**The two-fifths law for a retracting film edge**

A straight edge of a thin film on a flat substrate draws back and collects the swept-up material in a rim. The larger the rim, the longer the path of surface diffusion and the slower the edge. For small contact angles the retreat distance X after time t is, to leading order in the ratio of film thickness to rim height,

X = (5/2)^(2/5) (tan α)^(3/5) h^(−3/5) (Bt)^(2/5).   (1)

Here h is the thickness of the undisturbed film, α the contact angle measured through the film, and B the surface-diffusion coefficient defined below. The derivation also gives the first correction to (1) and an estimate of the retreat at which the film breaks behind its rim.

**Premises and conventions**

The substrate is the plane of zero height. At time t the film occupies x > X(t), has height H(x,t), and does not vary along the edge. The bare substrate lies at x < X. At t = 0 the film has uniform height h and its edge is at X = 0. A retreat means V = dX/dt > 0.

The premises are:

1. Atoms move by diffusion on the film surface alone. There is no evaporation, deposition or stress, and the atomic volume Ω is constant.
2. The surface energy γ and the surface diffusivity D are isotropic and uniform.
3. The contact line is in local equilibrium, so that α obeys Young's equation, γ_s = γ_i + γ cos α, where γ_s and γ_i are the energies per area of the bare substrate and of the film–substrate interface. No atoms cross the contact line.
4. All slopes are small: H_x² is dropped against 1. Subscripts x and t denote partial derivatives.
5. The edge has relaxed to a rim whose shape follows its slowly changing size, and the film has not yet broken.

**Surface diffusion at small slope**

The chemical potential of a surface atom, relative to a flat surface, is μ = γΩκ. The curvature κ is positive for a convex surface and equals −H_xx at small slope. With ν mobile atoms per area, the Nernst–Einstein relation gives the atomic flux

J = −(Dν/k_BT) ∂μ/∂x = (DνγΩ/k_BT) H_xxx.

Conservation of volume requires H_t = −Ω ∂J/∂x, hence

H_t = −B H_xxxx,   B = DγΩ²ν/(k_BT).   (2)

B has the dimension length⁴/time. Write m = tan α. The conditions at the edge x = X(t) and far from it are

H = 0, H_x = m, H_xxx = 0 at x = X;   H → h as x → ∞.   (3)

The third condition expresses zero flux at the contact line.

The rim must contain the material swept up. Differentiating the excess area, with H(X) = 0, gives

d/dt ∫_X^∞ (H − h) dx = Vh + ∫_X^∞ H_t dx = Vh + B H_xxx(X) = Vh.

Since the excess area and X both vanish at t = 0,

∫_X^∞ (H − h) dx = hX.   (4)

**Coordinates that grow with the rim**

Define an inverse length k(t) through the speed, and a scaled distance s from the edge:

V = Bk³,   s = k(x − X).   (5)

Write H = (m/k) g(s). The two small quantities that will appear are

ε = hk/m,   δ = d(1/k)/dX.

ε compares the film thickness with the height scale m/k of the rim. δ measures the growth of the rim per distance travelled.

At fixed x, the time derivative of H has one part from the growing scale 1/k and one from the motion of the edge:

H_t = mV[δ(g − s g′) − g′].

The right side of (2) is −Bmk³g⁗ = −mVg⁗. Therefore

g⁗ − g′ = −δ(g − s g′).   (6)

A prime denotes d/ds. The conditions (3) become

g(0) = 0, g′(0) = 1, g‴(0) = 0, g(∞) = ε.   (7)

Equation (6) treats g as a function of s alone. An additional slow dependence of g on ε enters at second order, as shown below.

**Leading shape of the rim**

Let ε and δ tend to zero. Then g → g₀ with g₀⁗ = g₀′ and g₀(∞) = 0. One integration from infinity gives

g₀‴ = g₀.   (8)

Trial solutions e^(λs) require λ³ = 1. The root λ = 1 grows and is excluded. The other two roots satisfy λ² + λ + 1 = 0, so that

g₀″ = −g₀′ − g₀.   (9)

The solution with g₀(0) = 0 and g₀′(0) = 1 is

g₀ = (2/√3) e^(−s/2) sin(√3 s/2).   (10)

The zero-flux condition is also met, because (8) gives g₀‴(0) = g₀(0) = 0.

The area under this profile follows without evaluating the sine integral. From (8) and (9),

∫₀^∞ g₀ ds = ∫₀^∞ g₀‴ ds = −g₀″(0) = 1.

**The two-fifths law**

To leading order, the area balance (4) reads (m/k²) ∫₀^∞ g₀ ds = hX. Hence

k² = m/(hX).   (11)

This relation confirms that the rim grows slowly. It gives 1/k = (hX/m)^(1/2), so

δ = (1/2)[h/(mX)]^(1/2) = ε/2.   (12)

Both small quantities decrease together as X grows. Putting (11) into (5) yields

dX/dt = B[m/(hX)]^(3/2).

Separate the variables and integrate from X = 0:

(2/5) X^(5/2) = B(m/h)^(3/2) t.

Solving for X and calling this leading result X₀,

X₀ = (5Bt/2)^(2/5) (m/h)^(3/5),   or   X₀/h = m^(3/5) [5Bt/(2h⁴)]^(2/5).   (13)

This is (1). The exponent combines two dependences: the speed varies as k³, and the rim area, which varies as 1/k², is proportional to X.

**First correction**

The first correction fixes how closely the edge follows (13) while the film is connected. Put g = g₀ + εg₁. In the height H, the second term is (m/k)εg₁ = hg₁. Its time derivative at fixed s vanishes, and the change of s through k contributes a term smaller than mV by order hδk/m, which is of order ε². To first order, (6) and (12) therefore give

g₁⁗ − g₁′ = −(1/2)(g₀ − s g₀′),   (14)

with g₁(0) = g₁′(0) = g₁‴(0) = 0 and g₁(∞) = 1.

Integrate (14) from 0 to s. On the right, integration by parts gives ∫₀^s (g₀ − u g₀′) du = 2∫₀^s g₀ du − s g₀. By (8), ∫₀^s g₀ du = g₀″(s) + 1. Using (9) as well,

g₁‴ − g₁ = −1 + g₀ + g₀′ + s g₀/2.   (15)

A particular solution can be built from two products. Write L for the operation “third derivative minus the function itself”. The product rule with (8) and (9) gives

L[s g₀] = 3g₀″ = −3g₀ − 3g₀′,

L[s² g₀′] = 6s g₀‴ + 6g₀″ = 6s g₀ − 6g₀ − 6g₀′.

Thus 1 + s²g₀′/12 − s g₀/2 satisfies (15). The decaying solutions of L[g] = 0 are combinations of g₀ and g₀′. The conditions g₁(0) = g₁′(0) = 0 set both of their coefficients to −1:

g₁ = 1 − g₀ − g₀′ − s g₀/2 + s² g₀′/12.   (16)

At s = 0, (15) then gives g₁‴(0) = 0, and (16) tends to 1 at infinity. All conditions are met.

The area balance now needs the first moment of g₀. By (8) and integration by parts,

∫₀^∞ s g₀ ds = ∫₀^∞ s g₀‴ ds = −∫₀^∞ g₀″ ds = g₀′(0) = 1.

The five terms of (16) then give

∫₀^∞ (g₁ − 1) ds = −1 − 0 − 1/2 − 1/6 = −5/3.

Equation (4) becomes

k² = [m/(hX)](1 − 5ε/3).   (17)

Define η = [h/(mX)]^(1/2). From (17), ε = η(1 − 5η/6) up to terms of order η³. The speed is

dX/dt = B[m/(hX)]^(3/2) (1 − 5η/2),

and integration of its reciprocal gives

B(m/h)^(3/2) t = (2/5)X^(5/2) + (5/4)(h/m)^(1/2) X².   (18)

The terms dropped in (18) are smaller than the first by order η². A fixed time offset from the initial relaxation is smaller still in the limit of large X, since it does not grow with X. Solving (18) to first order, with η₀ = [h/(mX₀)]^(1/2),

X = X₀(1 − 5η₀/4).   (19)

The correction reduces the retreat, and its relative size falls as t^(−1/5).

**How long the film stays connected**

The sine in (10) makes a valley behind the rim. Differentiation gives

g₀′ = (2/√3) e^(−s/2) cos(√3 s/2 + π/6).

The first zero is the rim crest, at s_p = 2π/(3√3), where g₀ = P = e^(−s_p/2). The second is the deepest minimum, at s_v = 8π/(3√3), where g₀ = −E with E = e^(−s_v/2).

At these points g₀′ = 0, so (16) reduces to g₁ = 1 − (1 + s/2)g₀. A shift of an extremum by order ε changes its height ratio g by order ε² alone. To first order the crest and valley heights are therefore

H_p = h[P/ε + 1 − (1 + s_p/2)P],   (20)

H_v = h[1 + (1 + s_v/2)E − E/ε].   (21)

As the edge retreats, ε falls and the valley sinks. Equation (21) reaches zero at

ε_c = E/[1 + (1 + s_v/2)E] = 0.0683.   (22)

By (17), the corresponding retreat is

X_c = [h/(mε_c²)](1 − 5ε_c/3).   (23)

In this first-order estimate, the film breaks at X_c and the conditions (3) cease to describe one connected film. The two-fifths law is thus the large-X limit of the boundary-value problem, followed by a connected film over the interval in which ε is small but still exceeds ε_c. At the end of that interval the first-order correction to X₀, 5ε_c/4, is 8.5 %.

**Illustration: a patterned metal edge on an oxide**

Consider a model metal film of thickness h = 20 nm with a straight patterned edge on a flat oxide, held at T = 1000 K for t = 15000 s. The following parameters are assumed:

- contact angle α = 10°
- surface diffusivity D = 10⁻⁹ m²/s
- surface energy γ = 2 J/m²
- atomic volume Ω = 0.011 nm³
- mobile-atom density ν = 15 nm⁻²

The results belong to this model.

The edge slope is m = tan α = 0.176, and m² = 0.031 is the quantity dropped against 1. Equation (2) gives

B = DγΩ²ν/(k_BT) = 2.63 × 10⁸ nm⁴/s.

The leading law (13) gives a retreat

X₀ = 9.22 µm.

With η₀ = 0.111, equation (19) corrects this to

X = 7.94 µm.

At the corrected X, η = 0.120 and ε = η(1 − 5η/6) = 0.108. This exceeds ε_c, so the film is still connected in the first-order estimate. Equations (20) and (21) give a rim crest of 104 nm and a valley of 9.54 nm. The valley would reach the substrate at the retreat X_c = 21.6 µm.

The first-order profile H = (m/k)(g₀ + εg₁), with g₀ from (10) and g₁ from (16), is plotted against the distance from the moving edge at three times, for h = 20 nm, α = 10°, T = 1000 K and the other parameters as above. The rim grows higher and wider with time, while the valley behind it sinks toward the substrate.

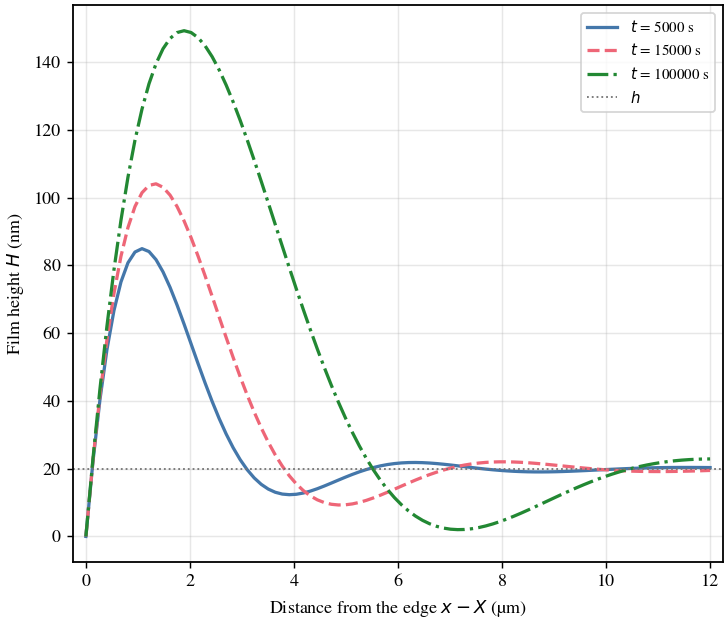

